Appendix A. Oxide thickness across a density-step test mask

A.1 Model and conventions

An oxide film covering a pattern of metal lines is polished on a stiff stacked polyurethane pad. In the model treated here the film surface has two levels: raised areas over the lines and recessed areas between them. Heights are measured upward from the plane of the line tops, so the height z₊ of the raised areas is the oxide thickness over the lines. The recessed areas lie at height z₋, and the local step is h = z₊ − z₋. At time t = 0, z₊ = z₀ and h = z₁ everywhere, with z₀ > z₁ > 0. A point is locally planarised when h = 0 there, and the common height of the two levels is then written z.

The layout density r(x, y) is the fraction of the area that is raised; individual lines are not resolved. The test mask consists of two half-planes that meet along the y axis:

r = r₁ for x < 0,  r = r₂ for x > 0.  (A1)

The two densities are unequal and lie strictly between 0 and 1. We write Δr = r₂ − r₁ and rₘ = (r₁ + r₂)/2. The symbol ∫[a, b] denotes integration from a to b, and erf(u) = (2/√π) ∫[0, u] exp(−v²) dv. Three premises define the model.

Premise 1, averaging. The pad responds to an effective density ρ, the convolution of r with a Gaussian planarisation kernel w over the whole plane:

ρ(x, y) = ∬ w(x − x′, y − y′) r(x′, y′) dx′ dy′,

w(x, y) = exp[−(x² + y²)/(2s²)]/(2πs²).  (A2)

The kernel has unit integral, and s is its standard deviation along each Cartesian axis. The length s does not change during polishing. As a weighted mean of r, the effective density lies between r₁ and r₂.

Premise 2, Preston's law. Each level falls at a rate proportional to the pressure on it. If p₊ ≥ 0 and p₋ ≥ 0 are the pressures on the raised and recessed areas,

∂z₊/∂t = −K p₊/P,  ∂z₋/∂t = −K p₋/P.  (A3)

Here P is the applied pressure and K is the removal rate of an unpatterned film at that pressure. Both are uniform and constant.

Premise 3, load balance. At each point the pad shares the applied load as though the raised fraction were ρ:

ρ p₊ + (1 − ρ) p₋ = P.  (A4)

Where h = 0 the two levels form one surface and p₊ = p₋ = P. Height differences that develop over distances of order s are thus taken to leave the pressure unchanged.

A.2 The result

The effective density across the boundary is

ρ(x) = rₘ + (Δr/2) erf[x/(s√2)].  (A5)

Once every point is locally planarised, and as long as oxide remains over the lines, the thickness is

z(x, t) = z₀ − z₁ − Kt + z₁ρ(x).  (A6)

The magnitude of its slope is greatest on the boundary x = 0, where it equals

G = z₁|r₂ − r₁|/[s√(2π)].  (A7)

The first derivation evaluates the convolution and follows the removal through time. The second obtains the thickness from a balance law and the effective density from a differential equation.

A.3 First derivation: direct convolution and integration in time

The kernel factorises as w(x, y) = g(x) g(y), where

g(x) = exp[−x²/(2s²)]/[s√(2π)]  (A8)

has unit integral. The mask does not depend on y′, so the integral over y′ in (A2) contributes a factor 1 and leaves

ρ(x) = r₁ ∫[−∞, 0] g(x − x′) dx′ + r₂ ∫[0, ∞] g(x − x′) dx′.

Substitute u = x − x′. The first integral becomes the integral of g(u) from x to ∞, and the second becomes that from −∞ to x. The two add up to 1, and therefore

ρ(x) = r₁ + Δr ∫[−∞, x] g(u) du.  (A9)

Since g is even, the range from −∞ to 0 contributes 1/2. In the remaining range put u = sv√2, which gives

∫[0, x] g(u) du = (1/√π) ∫[0, x/(s√2)] exp(−v²) dv = (1/2) erf[x/(s√2)].

With r₁ + Δr/2 = rₘ, equation (A9) becomes (A5).

Following the removal through time requires a rule that fixes p₊ and p₋ separately. This route takes the rule of a locally rigid pad: the pad does not touch the recessed areas while a step remains. For h > 0 we then have p₋ = 0, and (A4) gives p₊ = P/ρ. By (A3) the recessed areas stay at their initial height while the raised areas fall at the rate K/ρ:

z₊ = z₀ − Kt/ρ(x),  z₋ = z₀ − z₁,  h = z₁ − Kt/ρ(x).  (A10)

The step at x vanishes at the local planarisation time

tₚ(x) = z₁ρ(x)/K.  (A11)

At that moment the surface at x has the height z₀ − z₁. Every point reaches this same height, but points of greater effective density reach it later. From then on the pressure at x is P and the surface falls at the rate K, so for t ≥ tₚ(x)

z = z₀ − z₁ − K[t − tₚ(x)].

Inserting (A11) gives (A6). It holds for all x when t is at least t*, the upper bound of tₚ. The oxide is thinnest far out on the sparse side, where (A6) reaches zero at a time t**. The interval in which (A6) describes the whole mask is therefore t* ≤ t < t**, with

t* = z₁ max(r₁, r₂)/K,  t** = [z₀ − z₁ + z₁ min(r₁, r₂)]/K.  (A12)

This interval exists if z₀ > z₁(1 + |Δr|).

In (A6) the position enters through ρ alone. Differentiating (A9) with respect to its upper limit gives

∂z/∂x = z₁ Δr g(x).  (A13)

The function g is positive and takes its largest value, 1/[s√(2π)], at x = 0. The largest magnitude of the slope is therefore (A7). The slope has the sign of Δr, so the oxide is thicker on the dense side, and it is independent of time throughout the interval (A12).

A.4 Second derivation: a balance law and a similarity solution

This route uses no rule for the separate pressures and does not evaluate the convolution integral. Define the weighted height

M = ρ z₊ + (1 − ρ) z₋.  (A14)

The effective density is independent of time. Differentiating (A14), and using first (A3) and then (A4), gives

∂M/∂t = −(K/P)[ρ p₊ + (1 − ρ) p₋] = −K.

The quantity M + Kt is thus conserved at each point, however the load is divided between the two levels. Its initial value is ρz₀ + (1 − ρ)(z₀ − z₁), so

M = z₀ − z₁ − Kt + z₁ρ.  (A15)

Solving (A14) together with h = z₊ − z₋ for the two heights yields

z₊ = M + (1 − ρ)h,  z₋ = M − ρh.  (A16)

Wherever h = 0 both heights equal M, and (A15) is then (A6), with the function ρ still to be found.

To find it, regard s as a variable. Differentiation of the kernel in (A2) gives

∂w/∂s = [(x² + y²)/s³ − 2/s] w,

∂²w/∂x² + ∂²w/∂y² = [(x² + y²)/s⁴ − 2/s²] w.

The first expression is s times the second. Because r is bounded and these derivatives of w decay as a polynomial times a Gaussian, they may be taken under the integral sign, and ρ obeys the same relation as w. The mask is unchanged by translation along y, so ρ does not depend on y, and

∂ρ/∂s = s ∂²ρ/∂x².  (A17)

This is a diffusion equation in the variable s²/2. As s tends to zero the weight of the kernel concentrates at the origin, so ρ tends to r(x) at every x ≠ 0.

The mask (A1) contains no length: r(λx) = r(x) for every λ > 0. Multiplying x, y and s by λ divides w by λ², while multiplying x′ and y′ by λ multiplies the area element by λ². Hence ρ is unchanged when x and s are scaled together. Choosing λ = 1/s shows that it depends on the single variable ξ = x/s. Write ρ = F(ξ), with primes on F denoting derivatives with respect to ξ. Then

∂ρ/∂s = −ξF′/s,  s ∂²ρ/∂x² = F″/s,

and (A17) reduces to the ordinary differential equation

F″ + ξF′ = 0,  F(−∞) = r₁,  F(+∞) = r₂.  (A18)

The boundary values express the limit s → 0 at fixed negative and positive x.

Multiplication by exp(ξ²/2) turns (A18) into the statement that F′ exp(ξ²/2) is a constant C. The total change of F must be Δr, and the integral of exp(−ξ²/2) over the real line is √(2π). Thus C = Δr/√(2π), and

F′(ξ) = [Δr/√(2π)] exp(−ξ²/2).  (A19)

Since F′ is even, half of the total change occurs at negative ξ, so F(0) = rₘ. Integration from 0 to ξ gives F = rₘ + (Δr/2) erf(ξ/√2), which is (A5).

The position of the steepest slope follows from the differential equation itself. By (A18), the derivative of (F′)² is −2ξ(F′)², which is positive for ξ < 0 and negative for ξ > 0. Hence |F′| is greatest at ξ = 0, where it equals |C|. The thickness slope is z₁F′/s, so its greatest magnitude is z₁|C|/s. This is (A7).

A.5 What each route assumes

Both routes assume Premises 1 to 3, a two-level surface with uniform z₀ and z₁, a straight boundary between two half-planes, and oxide remaining over the lines. They differ in what they require of the contact between pad and film, and in the property of the kernel that they use.

Contact in the first route. The first route adds the premise that the recessed areas carry no load until the step has gone. In return it gives the planarisation time (A11) and the profile at earlier times, and this shows why (A7) needs a condition on t. Where a step remains, (A10) gives the slope

∂z₊/∂x = (Kt/ρ²) dρ/dx.

Suppose polishing stops at t = z₁rₘ/K, when the sparse half-plane is planarised and the dense one is not. On the sparse side the magnitude of the slope does not exceed G. On the dense side it is z₁rₘ|dρ/dx|/ρ². This decreases with distance from the boundary, because |dρ/dx| falls and ρ rises, and its limit at the boundary is G/rₘ. Inserting that steepest slope into (A7) would return rₘs in place of s.

Contact in the second route. The second route holds for any division of the load that satisfies (A4). It assumes that the step has vanished and does not determine when that happens. It does give a bound. Since p₋ ≥ 0, the recessed level cannot rise, so z₋ ≤ z₀ − z₁. With (A15) and (A16) this becomes h ≥ z₁ − Kt/ρ. No division of the load can therefore remove the step before the time (A11).

If a step remains, (A16) shows that the raised surface lies above (A6) by (1 − ρ)h. As an example, let the recessed areas begin to carry load when the step falls below a contact height b, with 0 < b < z₁, and let p₋ = P(1 − h/b) for h < b. By (A10) the step reaches b at the time ρ(z₁ − b)/K. After that, (A4) gives p₊ − p₋ = Ph/(ρb), so that ∂h/∂t = −Kh/(ρb) and

h = b exp[(z₁ − b)/b − Kt/(ρb)].  (A20)

Differentiating z₊ in (A16), with ∂h/∂ρ = hKt/(ρ²b), gives

∂z₊/∂x = z₁(1 + ε) dρ/dx,  ε = (h/z₁)[(1 − ρ)Kt/(ρ²b) − 1].  (A21)

For this contact rule, ε is the fractional departure of the slope from (A13).

The kernel in the first route. The steps leading to (A9) and (A13) use the normalisation of the kernel but not its shape. They hold for any non-negative kernel of unit integral if g(x) is understood as the integral of w(x, y) over y. The slope profile then traces out this function g, and the Gaussian shape is needed to convert its peak value into a standard deviation.

For comparison take a kernel that is uniform on a disc of radius R. For |x| < R it has g(x) = 2√(R² − x²)/(πR²), with variance R²/4. A disc with standard deviation s therefore has R = 2s and g(0) = 1/(πs). Interpreting its steepest slope by (A7) would return s√(π/2) in place of s.

The kernel in the second route. The second route uses the Gaussian shape at the outset, in (A17), and its reduction to (A18) requires a mask without a length scale. A mask with blocks of finite width has such a scale, but it can be treated by the convolution of the first route. Let the mask follow (A1) for |x| < W and have, farther out, any density between 0 and 1 that is independent of y. Its difference from (A1) vanishes for |x| < W and has magnitude at most 1 elsewhere. The change in dρ/dx at x = 0 is then at most 2 ∫[W, ∞] |dg/dx| dx = 2g(W). Dividing by |Δr| g(0) bounds the fractional change of the planarised slope at the boundary by

δ = (2/|Δr|) exp[−W²/(2s²)].  (A22)

A.6 Obtaining s from the profile

Far from the boundary, (A6) approaches two plateaus that differ in thickness by H = z₁|Δr|. Equation (A7) can therefore be solved for s in two equivalent forms:

s = z₁|r₂ − r₁|/[G√(2π)] = H/[G√(2π)].  (A23)

The second form contains two properties of the final profile and requires no knowledge of K, t, z₀, z₁ or the densities. Geometrically, the tangent at x = 0 meets the two plateau levels at points whose separation along x is H/G = s√(2π).

If the slope is taken from two thickness readings at x = −a and x = a, the result is the chord slope

Gₐ = |z(a) − z(−a)|/(2a) = [H/(2a)] erf[a/(s√2)].  (A24)

This is the mean of |∂z/∂x| over the interval, so it is smaller than G, and using it in (A23) overestimates s. The series erf(u) = (2/√π)(u − u³/3 + …) gives Gₐ = G[1 − a²/(6s²) + …]. The bias is removed by solving (A24) itself for s. The solution is unique, because the error function in (A24) decreases monotonically from 1 to 0 as s runs from 0 to ∞.

A.7 A numerical example

Represent the pad by an assumed kernel width s = 2 mm and the process by an assumed blanket rate K = 4 nm per second. The results below belong to this model. Take z₀ = 1500 nm, z₁ = 600 nm, r₁ = 0.2 and r₂ = 0.7. By (A12), t* = 105 seconds and t** = 255 seconds, and a polishing time of 150 seconds lies between them. Equations (A5), (A11) and (A6) give the following values.

x/s | effective density | tₚ (seconds) | final thickness (nm)
−2 | 0.211 | 31.7 | 426.8
−1 | 0.279 | 41.9 | 467.6
0 | 0.450 | 67.5 | 570.0
1 | 0.621 | 93.1 | 672.4
2 | 0.689 | 103.3 | 713.2

The plateaus lie at 420 nm and 720 nm, so H = 300 nm. The steepest slope is G = 59.8 nm per mm, and the tangent at the boundary passes from one plateau level to the other over 5.01 mm. Readings at a = 1 mm on either side of the boundary give a chord slope of 57.4 nm per mm. Used in (A23), this yields 2.08 mm, whereas solving (A24) returns the assumed s.

The final profile (A6) is compared in the figure with its tangent at the boundary, continued along the two plateau levels, for s = 2 mm, r₁ = 0.2, r₂ = 0.7 and a polishing time of 150 seconds. The tangent reaches the plateaus at the two marked positions, whose separation s√(2π) = 5.01 mm gives the kernel width directly. The profile follows the tangent near x = 0 and flattens on either side, which is why a chord across the boundary is less steep than G.

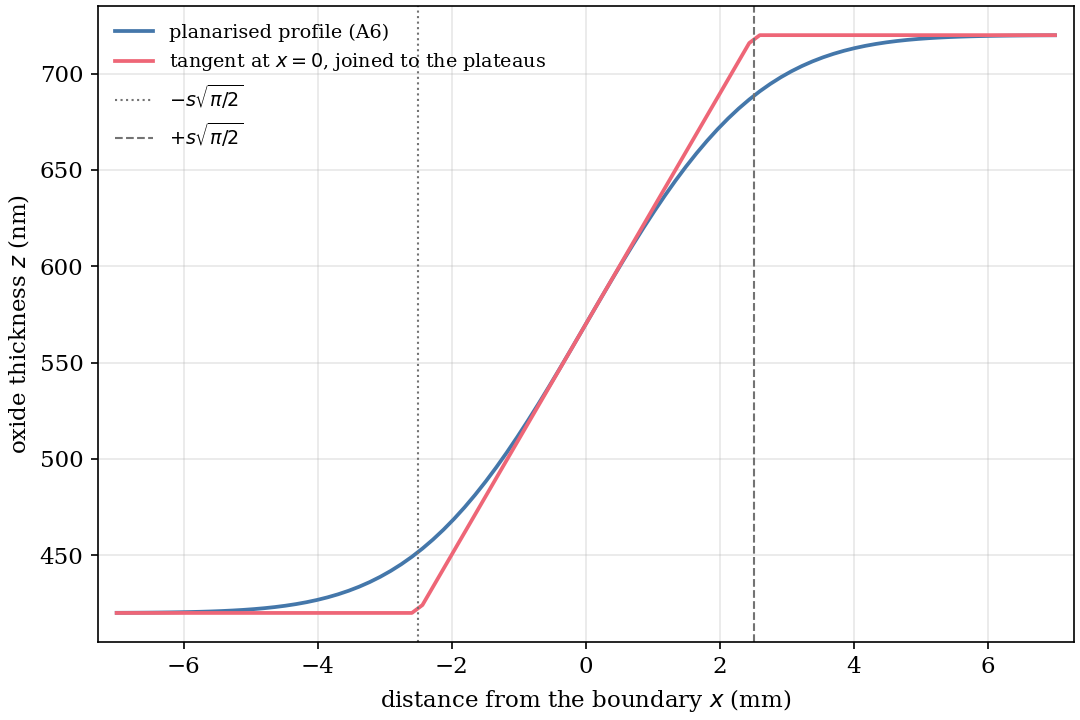

The conditions of Section A.5 can be evaluated for the same model. Stopping at 67.5 seconds, when the planarised region has just reached the boundary, would give an apparent width of 0.900 mm from the first form of (A23). A disc kernel with the same standard deviation would give 2.51 mm. For blocks of width W = 10 mm, the bound (A22) on the fractional change of slope is 1.5 × 10⁻⁵. With an assumed contact height b = 100 nm and the full polishing time, (A20) places the raised surface of the dense plateau 0.84 nm above (A6), and by (A21) the slope at the boundary exceeds G by 0.061 %.